Dear colleague,

When phosphorus in germanium can collect around vacancies in neutral clusters, the electron density n of a layer in equilibrium grows ever more slowly with the total phosphorus density C. If a cluster holds m donors and one vacancy, n approaches (C/(mK))^(1/(2m)), where K is the constant of cluster formation. The six problems below build this law and then apply it to your in-situ doped epitaxial layer.

Conventions: D is the density of isolated, ionised donors, Q that of clusters, n that of electrons and p that of holes. All are numbers per volume at the anneal temperature T. Each phosphorus atom is either isolated and ionised or bound in a cluster, and all clusters are of one kind. k is the Boltzmann constant and ln the natural logarithm.

PROBLEM 1. How many clusters form?

Donors, electrons and clusters are dilute, so that species i has the chemical potential μᵢ = gᵢ + kT ln(cᵢ/Nᵢ). Here cᵢ is its density, gᵢ its standard free energy and Nᵢ its density of available states. For electrons, g is the conduction band edge E_c and N is the effective density of states N_c. Vacancies are in equilibrium with the surface. Find Q.

Solution. The reaction, balanced in atoms, lattice sites and charge, is

m P⁺ + m e⁻ + V ⇌ PₘV.

The cluster is neutral because m electrons compensate m positive donors and the vacancy on the left is neutral. Equilibrium requires

μ_Q = m μ_D + m μ_e + μ_V.

A surface that freely creates and absorbs vacancies sets μ_V = 0. Inserting the dilute forms and solving for Q gives

Q = K Dᵐ nᵐ,

K = N_Q (N_D N_c)^(−m) exp[−(g_Q − m g_D − m E_c)/(kT)].

At fixed temperature and pressure K is a constant. The vacancy density does not appear separately, because its equilibrium value is already contained in K. If some process instead held the neutral vacancies at S times their equilibrium density, then μ_V = kT ln S, and K would be replaced by SK.

PROBLEM 2. What is the donor balance in the extrinsic regime?

Take the donors as the sole positive charge and the electrons as the sole negative charge. Holes, charged vacancies and other charged defects are thus left out of the charge balance. Relate C to n, show that the relation has one solution, and find the density at which half of the phosphorus is active.

Solution. Neutrality gives D = n, so Q = K n^(2m). One factor nᵐ comes from the donors in the cluster and the other from the electrons they give up. Each cluster removes m donors, hence

C = n + m K n^(2m).

The right side rises strictly from zero without bound as n grows from zero. Each positive C therefore belongs to exactly one positive n.

Half of the phosphorus is active when the two terms are equal. This happens at n = n_h, with

n_h = (mK)^(−1/(2m−1)), C = 2n_h.

With the scaled quantities x = n/n_h and q = C/n_h, the balance becomes

q = x + x^(2m).

The active fraction f = n/C = x/q is

f = 1/(1 + x^(2m−1)).

It falls steadily as x rises. The single density n_h replaces K, whose unit depends on m, and it can be read directly as an electron density.

PROBLEM 3. What remains at high doping?

Show that n/n∞ tends to 1 as C grows, where n∞ = (C/(mK))^(1/(2m)), and find the correction at finite C.

Solution. In scaled form n∞/n_h = q^(1/(2m)). The clustered part of the balance is x^(2m) = q − x = q(1 − f). Taking the root gives

n = n∞ (1 − f)^(1/(2m)).

Since x^(2m) is smaller than q, x is smaller than q^(1/(2m)). Therefore

f = x/q < q^(1/(2m) − 1).

For m ≥ 1 the exponent on the right is negative, so f tends to zero as q grows. The correction factor then tends to 1, which proves

n → (C/(mK))^(1/(2m)).

The limit is a power law. The electron density has no ceiling in this model, but for m = 4 doubling C multiplies n∞ by just 2^(1/8) = 1.09. At finite C the factor (1 − f)^(1/(2m)) is below 1, so n∞ lies above the solution of the balance.

The same root weakens the influence of the vacancies. By the replacement of K by SK from Problem 1, a tenfold vacancy density, S = 10, multiplies n∞ for m = 4 by 10^(−1/8) = 0.750.

PROBLEM 4. How can you read m from a series of layers?

Several layers with different C have reached equilibrium at the same temperature. On a plot of ln n against ln C, find the local slope s = d ln n/d ln C, and solve for m.

Solution. Differentiating q = x + x^(2m) gives dq/dx = 1 + 2m x^(2m−1). Hence

s = q/(x dq/dx) = (1 + x^(2m−1))/(1 + 2m x^(2m−1)).

From the active fraction, x^(2m−1) = (1 − f)/f. Inserting this removes n_h from the slope:

s = 1/[2m − (2m − 1)f].

Three cases follow. For f → 1 the slope is 1, and each added donor supplies an electron. At f = 1/2 the slope is 2/(2m + 1). For f → 0 it is 1/(2m). Solved for the cluster size, the relation reads

m = (1/s − f)/[2(1 − f)].

You therefore need not reach the limit to find m. One local slope and the active fraction at the same point suffice under the premises of Problem 2. Setting m = 1/(2s) at finite f would give too small a value: the slope relation yields 1/(2s) = m − (m − 1/2)f.

PROBLEM 5. In which direction do holes and degenerate electrons shift the result?

Keep the dilute forms for donors and clusters, but let the electrons obey Fermi–Dirac statistics in a parabolic band with fixed edges. Let the holes be nondegenerate and include them in the charge balance. Compare the isolated donor density D with the solution n of Problem 2 at the same C and K.

Solution. Write the electron chemical potential as μ_e = E_c + ηkT and define a = N_c exp(η). The equilibrium condition of Problem 1 now gives Q = K(aD)ᵐ with the same K, because a takes the place that n had for dilute electrons. The electron density itself is

n_e = N_c F(η),

where F is the Fermi–Dirac integral of order 1/2, normalised so that F(η) → exp(η) for η → −∞. With E_v the valence band edge and N_v its effective density of states, the hole density is

p = n_i²/a, n_i² = N_c N_v exp[−(E_c − E_v)/(kT)].

Charge and donor balance become

D = N_c F(η) − n_i²/a,

C = D + m K (aD)ᵐ.

The Fermi occupation 1/(1 + exp(ε − η)) is smaller than exp(η − ε) at every reduced energy ε. Hence F(η) < exp(η) and n_e < a. The holes make D smaller than n_e, so D < n_e < a. It follows that aD > D², and

C > D + m K D^(2m).

The right side is the increasing function of Problem 2, which reaches C at n. Therefore D < n. Both effects lower the activation, and Problem 3 completes the chain

D < n < n∞.

Under these premises the high-doping formula is an upper bound on the active phosphorus density.

PROBLEM 6. What does the law give for your annealed layer?

An in-situ phosphorus-doped epitaxial Ge layer, 300 nm thick, is annealed at 773 K until phosphorus clusters and vacancies are in equilibrium. Consider total phosphorus densities of 2 × 10¹⁹, 5 × 10¹⁹, 10²⁰ and 2 × 10²⁰ cm⁻³. As a model of the layer, assume clusters with m = 4 and a half-activation density n_h = 10¹⁹ cm⁻³. For the comparison with Problem 5, assume further n_i = 10¹⁸ cm⁻³ and a density-of-states mass of 0.55 electron masses, with all conduction valleys included. Find the active density, the vacancies consumed, and the phosphorus needed for an active density of 1.5 × 10¹⁹ cm⁻³.

Solution. The assumed n_h fixes the formation constant:

K = 1/(4 n_h⁷) = 2.50 × 10⁻¹³⁴ cm²¹.

The balance to solve is

C/n_h = n/n_h + (n/n_h)⁸.

For the comparison, let m* be the density-of-states mass and h the Planck constant. Then

N_c = 2(2π m* kT/h²)^(3/2) = 4.23 × 10¹⁹ cm⁻³.

The columns below give C, the solution n of the simple balance, the limiting law n∞, and D from the equations of Problem 5. All entries are in cm⁻³.

C | n | n∞ | D
2 × 10¹⁹ | 1.00 × 10¹⁹ | 1.09 × 10¹⁹ | 9.60 × 10¹⁸
5 × 10¹⁹ | 1.18 × 10¹⁹ | 1.22 × 10¹⁹ | 1.13 × 10¹⁹
10²⁰ | 1.31 × 10¹⁹ | 1.33 × 10¹⁹ | 1.24 × 10¹⁹
2 × 10²⁰ | 1.44 × 10¹⁹ | 1.45 × 10¹⁹ | 1.36 × 10¹⁹

In every row D < n < n∞, as Problem 5 requires. With these parameters, holes and degeneracy lower the result of the simple balance by less than one tenth in each row.

At C = 10²⁰ cm⁻³ the simple balance leaves a fraction f = 0.131 active, and the limiting law lies 1.8 percent above n. The local slope is s = 0.141, compared with the limit 1/8 = 0.125. Doubling the phosphorus from there to 2 × 10²⁰ cm⁻³ multiplies n by 1.10. Nearly all the added phosphorus goes into clusters: of the 1.00 × 10²⁰ cm⁻³ added, 9.87 × 10¹⁹ cm⁻³ does so.

The plot below shows the solution n of the simple balance against C, with m = 4 and n_h = 10¹⁹ cm⁻³ held fixed, together with the limiting law n∞ and the line n = C of full activation. At low C the solution follows full activation; it bends away before the marked density C = 2n_h, where half of the phosphorus is active, and then approaches n∞ from below.

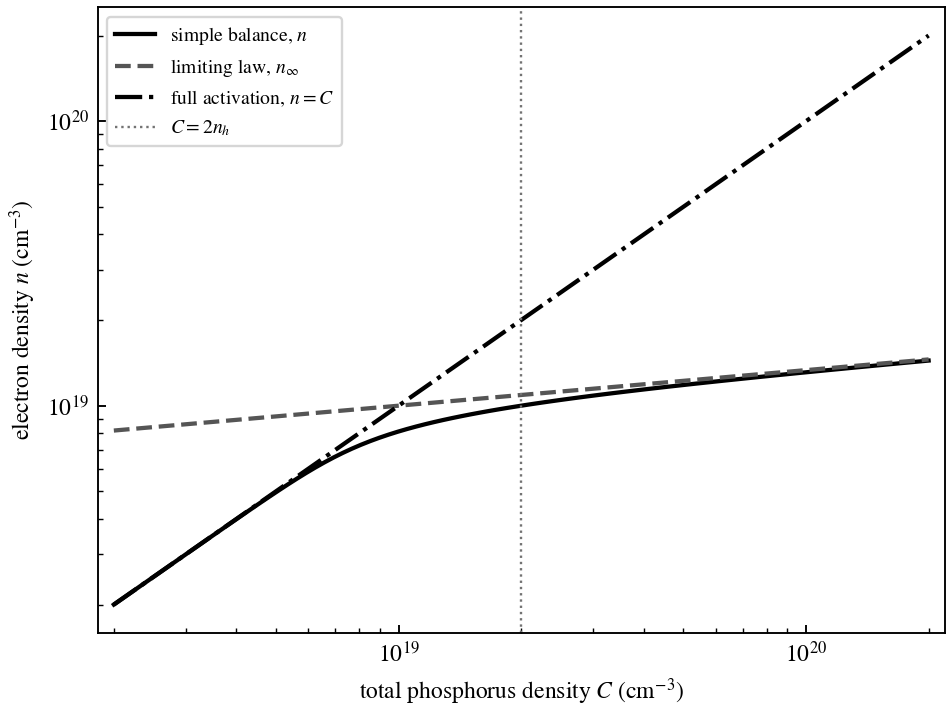

To compare these values with a Hall measurement after cooling, take three further premises: the clusters stay frozen in, every isolated phosphorus atom remains ionised, and holes and other charges are left out at the measuring temperature. The true carrier density is then the density of isolated donors set during the anneal. This is D in the fuller model and n in the simple one.

Each cluster also consumes one vacancy. If the layer starts without clusters or vacancies, the vacancies it must acquire per area are

(C − n)t/4 = 6.52 × 10¹⁴ cm⁻²

for the layer with C = 10²⁰ cm⁻³ and thickness t. This count excludes vacancies that remain isolated. Equilibrium therefore requires a vacancy source able to deliver this number during the anneal.

Finally, put n = 1.5 × 10¹⁹ cm⁻³ into the donor balance:

C = n + n_h (n/n_h)⁸ = 2.71 × 10²⁰ cm⁻³.

By the inequality of Problem 5, holes and degeneracy raise this requirement further. Compared with the layer at C = 10²⁰ cm⁻³, the simple balance asks for 2.71 times the phosphorus to gain a factor of 1.14 in active density. That is the eighth-power cost of clusters with four donors: four factors of n come from the donors and four from their electrons.